\section{The nuclear cusp of Hartree--Fock orbitals: a lost factor of two}

The slope of the Hartree--Fock density at a point nucleus allows the spin density at the nucleus to be estimated from its value a short distance away. The first derivation of that slope given below is \emph{wrong}: it takes $-Z$ for the logarithmic derivative of the density, where $-2Z$ belongs.

\subsection*{Premises and model}

We use atomic units, with lengths in bohr ($a_0$), and the nonrelativistic Hamiltonian with a fixed point nucleus of charge $Z$ at the origin. The determinant is spin-unrestricted, and each occupied subshell $nl\sigma$ holds all its $2l+1$ orbitals $R_{nl\sigma}(r)Y_{lm}$, as in the configuration $1s^2 2s^2 2p^6 3s$ of Na. With real radial functions, the density of spin $\sigma$ and the spin density are
\begin{equation}
\rho_\sigma(r)=\sum_{nl}\frac{2l+1}{4\pi}R_{nl\sigma}(r)^2,
\qquad \rho_{\rm s}=\rho_\alpha-\rho_\beta .
\label{eq:dens}
\end{equation}
Both are spherical and so equal their spherical averages.

For numbers we assume a model of Na. The paired orbitals are the same for both spins and cancel in $\rho_{\rm s}$, and the unpaired electron moves in the unscreened field of $Z=11$. Its orbital is expanded in sixteen normalised Gaussians $g_i=(2\zeta_i/\pi)^{3/4}e^{-\zeta_i r^2}$, with $\zeta_i=\zeta_0q^i$ for $i=0,\dots,15$ and the assumed values $\zeta_0=0.5\,a_0^{-2}$ and $q=2$. The overlap and Hamiltonian matrices are
\begin{equation}
S_{ij}=\left(\frac{2\sqrt{\zeta_i\zeta_j}}{\zeta_i+\zeta_j}\right)^{3/2},
\qquad
H_{ij}=\left(\frac{3\zeta_i\zeta_j}{\zeta_i+\zeta_j}
-2Z\sqrt{\frac{\zeta_i+\zeta_j}{\pi}}\right)S_{ij}.
\end{equation}
The third-lowest solution of $H\mathbf c=\varepsilon S\mathbf c$, normalised to one, is the $3s$ orbital. Its square is the Gaussian-basis spin density $\rho_{\rm G}(r)$. By the Hellmann--Feynman theorem, $\rho_{\rm G}(r)=d\varepsilon/d\lambda$ at $\lambda=0$ when $\lambda g_i(r)g_j(r)$ is added to $H_{ij}$. A central difference with the assumed step $\lambda=\pm3 \times 10^{-5}$ gives $\rho_{\rm G}(0)=14.93\,a_0^{-3}$. Every $g_i$ has zero slope at the origin, so $\rho_{\rm G}'(0)=0$ whatever the coefficients. We therefore read $\rho_{\rm G}$ at a small radius $r_0$ and extrapolate inward with the slope that the Hartree--Fock equations require.

\subsection*{The wrong attempt}

For an $s$ orbital, the terms of the radial equation that diverge as $1/r$ are $-R'/r$ from the kinetic energy and $-ZR/r$ from the nuclear attraction. They must cancel, so
\begin{equation}
R'(0)=-ZR(0).
\label{eq:scusp}
\end{equation}
The spin density at the nucleus is made of $s$ orbitals, all with this logarithmic derivative. The attempt concludes that it shares their logarithmic derivative:
\begin{equation}
\rho_{\rm s}'(0)=-Z\rho_{\rm s}(0)\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
It accordingly takes $\rho_{\rm s}\propto e^{-Zr}$ near the origin and estimates $\rho_{\rm s}(0)$ by
\begin{equation}
W(r_0)=e^{Zr_0}\rho_{\rm G}(r_0)\qquad\text{(wrong)}.
\label{eq:W}
\end{equation}
At an assumed reading radius $r_0=0.01\,a_0$ this gives the wrong answer $13.99\,a_0^{-3}$.

\subsection*{The symptom}

The value at the nucleus cannot depend on where the density is read. Yet at two further assumed radii, $0.005\,a_0$ and $0.02\,a_0$, Eq.~\eqref{eq:W} gives $14.87\,a_0^{-3}$ and $12.41\,a_0^{-3}$. The estimate falls as $r_0$ grows.

A test without any basis locates the cause in the formula. For a one-electron ion the Coulomb and exchange terms cancel, and the Hartree--Fock ground state is the hydrogenic $1s$ orbital, with density $(Z^3/\pi)e^{-2Zr}$. Applied to this density, the prescription \eqref{eq:W} returns
\begin{equation}
\frac{Z^3}{\pi}e^{-Zr_0}=\frac{Z^3}{\pi}\left[1-Zr_0+O(r_0^2)\right].
\end{equation}
An extrapolation with the correct slope would leave no term linear in $r_0$. Moreover, a one-electron density proportional to $e^{-Zr}$ belongs to the orbital $\chi=e^{-Zr/2}$, whose local energy is
\begin{equation}
\frac{1}{\chi}\left(-\frac12\nabla^2-\frac Zr\right)\chi
=-\frac{Z^2}{8}-\frac{Z}{2r}.
\end{equation}
Half of the nuclear singularity survives, although Eq.~\eqref{eq:scusp} was imposed to remove all of it.

\subsection*{The faulty line}

Equation~\eqref{eq:scusp} is correct; the fault is the step to Eq.~\eqref{eq:wrong}. A common logarithmic derivative passes unchanged to a linear combination of functions, but the density is quadratic in the orbitals, and $(R^2)'=2RR'$. Squaring doubles the logarithmic derivative.

\subsection*{The mended derivation}

Dropping the labels of the orbital considered, we write the canonical radial equation as
\begin{equation}
-\frac12\left[R''+\frac2rR'-\frac{l(l+1)}{r^2}R\right]-\frac ZrR
=(\varepsilon-J)R+X .
\label{eq:radial}
\end{equation}
We take bound solutions regular at the origin, $R=r^l[c_0+c_1r+O(r^2)]$, and assume that this expansion may be differentiated twice. The Coulomb potential $J(r)$ of a bounded, integrable density is bounded, so $(\varepsilon-J)R=O(r^l)$.

By the multipole expansion of $1/r_{12}$, the exchange term $X(r)$ is a finite linear combination of products $R_b(r)v_{bk}(r)$. Here $b$ runs over the occupied subshells of the same spin, $|l-l_b|\le k\le l+l_b$, and
\begin{equation}
v_{bk}(r)=\frac{1}{r^{k+1}}\int_0^r s^{k+2}R_b(s)R(s)\,ds
+r^k\int_r^\infty s^{1-k}R_b(s)R(s)\,ds .
\end{equation}
Since $R_bR=O(s^{l+l_b})$, the first term is $O(r^{l+l_b+2})$, and the second integral converges as $r\to0$ because $k\le l+l_b$. Hence $v_{bk}=O(r^k)$. With $l_b+k\ge l$ it follows that $X=O(r^l)$.

The right side of Eq.~\eqref{eq:radial} thus has no term of order $r^{l-1}$. On the left, the kinetic operator annihilates $r^l$ and turns $r^{l+1}$ into $-(l+1)r^{l-1}$. The coefficient of $r^{l-1}$ gives $-(l+1)c_1-Zc_0=0$, or
\begin{equation}
R(r)=c_0r^l\left(1-\frac{Zr}{l+1}\right)+O(r^{l+2}).
\label{eq:cusp}
\end{equation}
In Eq.~\eqref{eq:dens}, subshells with $l\ge1$ contribute $O(r^2)$, and each $s$ subshell contributes $c_0^2(1-2Zr)/4\pi+O(r^2)$. Each $\rho_\sigma$ therefore has slope $-2Z\rho_\sigma(0)$. For their sum $\rho$ and their difference $\rho_{\rm s}$,
\begin{equation}
\rho'(0)=-2Z\rho(0),\qquad \rho_{\rm s}'(0)=-2Z\rho_{\rm s}(0).
\label{eq:right}
\end{equation}
This includes any spin polarisation of the core, since the two spins were allowed different radial functions. The product $e^{2Zr}\rho_{\rm s}(r)$ has zero slope at the origin, so the mended estimate is
\begin{equation}
C(r_0)=e^{2Zr_0}\rho_{\rm G}(r_0).
\label{eq:C}
\end{equation}

The determinant has no corresponding cusp between electrons. Put $\mathbf r_{1,2}=\mathbf P\pm\mathbf u/2$, with $\mathbf P$ away from the nucleus and the other coordinates fixed. The orbitals are differentiable there, so the first-order change of the determinant $\Psi$ is $\mathbf u\cdot\nabla_{\mathbf u}\Psi$, which averages to zero over the directions of $\mathbf u$. The averaged slope at $u=0$ vanishes, whereas Kato's condition on an eigenfunction of the full Hamiltonian requires $\tfrac12\Psi(u=0)$.

\subsection*{The size of the error}

Dividing Eq.~\eqref{eq:W} by Eq.~\eqref{eq:C} gives
\begin{equation}
\frac{W(r_0)}{C(r_0)}=e^{-Zr_0}.
\end{equation}
The density cancels, so this ratio is independent of the basis and of the model. At the Na nucleus, with $r_0=0.01\,a_0$, the slip removes $10.4$ per cent of the estimated spin density.

The errors of the separate estimates follow from the closed-form $3s$ density of the model. With $x=Zr$,
\begin{equation}
\rho_{\rm s}(r)=\frac{Z^3}{27\pi}\left(1-\frac{2x}{3}+\frac{2x^2}{27}\right)^2e^{-2x/3}
=\rho_{\rm s}(0)\,e^{-2x}\left[1-\frac{8x^2}{27}+O(x^3)\right],
\label{eq:model}
\end{equation}
so that $\rho_{\rm s}(0)=15.69\,a_0^{-3}$. This value and the entries below belong to the unscreened model; errors are relative to $\rho_{\rm s}(0)$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r_0/a_0$ & $Wa_0^3$ (wrong) & error (\%) & $Ca_0^3$ (mended) & error (\%)\\
\hline
$0.005$ & $14.87$ & $-5.22$ & $15.71$ & $0.14$\\
$0.01$ & $13.99$ & $-10.81$ & $15.62$ & $-0.44$\\
$0.02$ & $12.41$ & $-20.93$ & $15.46$ & $-1.48$\\
\hline
\end{tabular}
\end{center}

The uncorrected value $\rho_{\rm G}(0)$ is $4.88$ per cent too low. At $r_0=0.01\,a_0$ the mended extrapolation reduces this error, while the wrong one is worse than no correction. The basis error in the density at that radius is $-0.07$ per cent. Removing it, by using Eq.~\eqref{eq:model} in place of $\rho_{\rm G}$, leaves an error of $-0.37$ per cent in $C$, which is of second order in $Zr_0$, and of $-10.75$ per cent in $W$, which is of first order.

The estimated spin density at the nucleus is plotted against the reading radius $r_0$ for the model with $Z=11$; the curves use the closed-form density of Eq.~\eqref{eq:model}, and the points are the Gaussian-basis values of the table. Both curves start from the exact $\rho_{\rm s}(0)=15.69\,a_0^{-3}$, but $C$ leaves it with zero slope, while $W$ falls linearly at first and soon drops below even the uncorrected $\rho_{\rm G}(0)$. The points lie close to the curves, so the drift of $W$ comes from the formula and not from the basis.

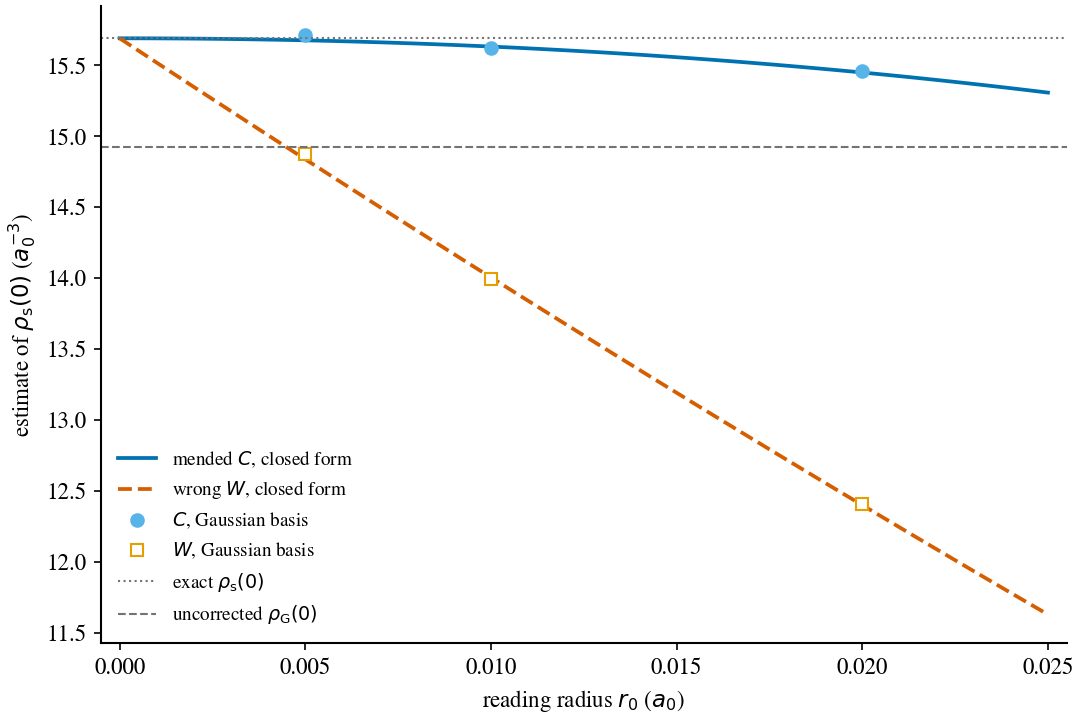

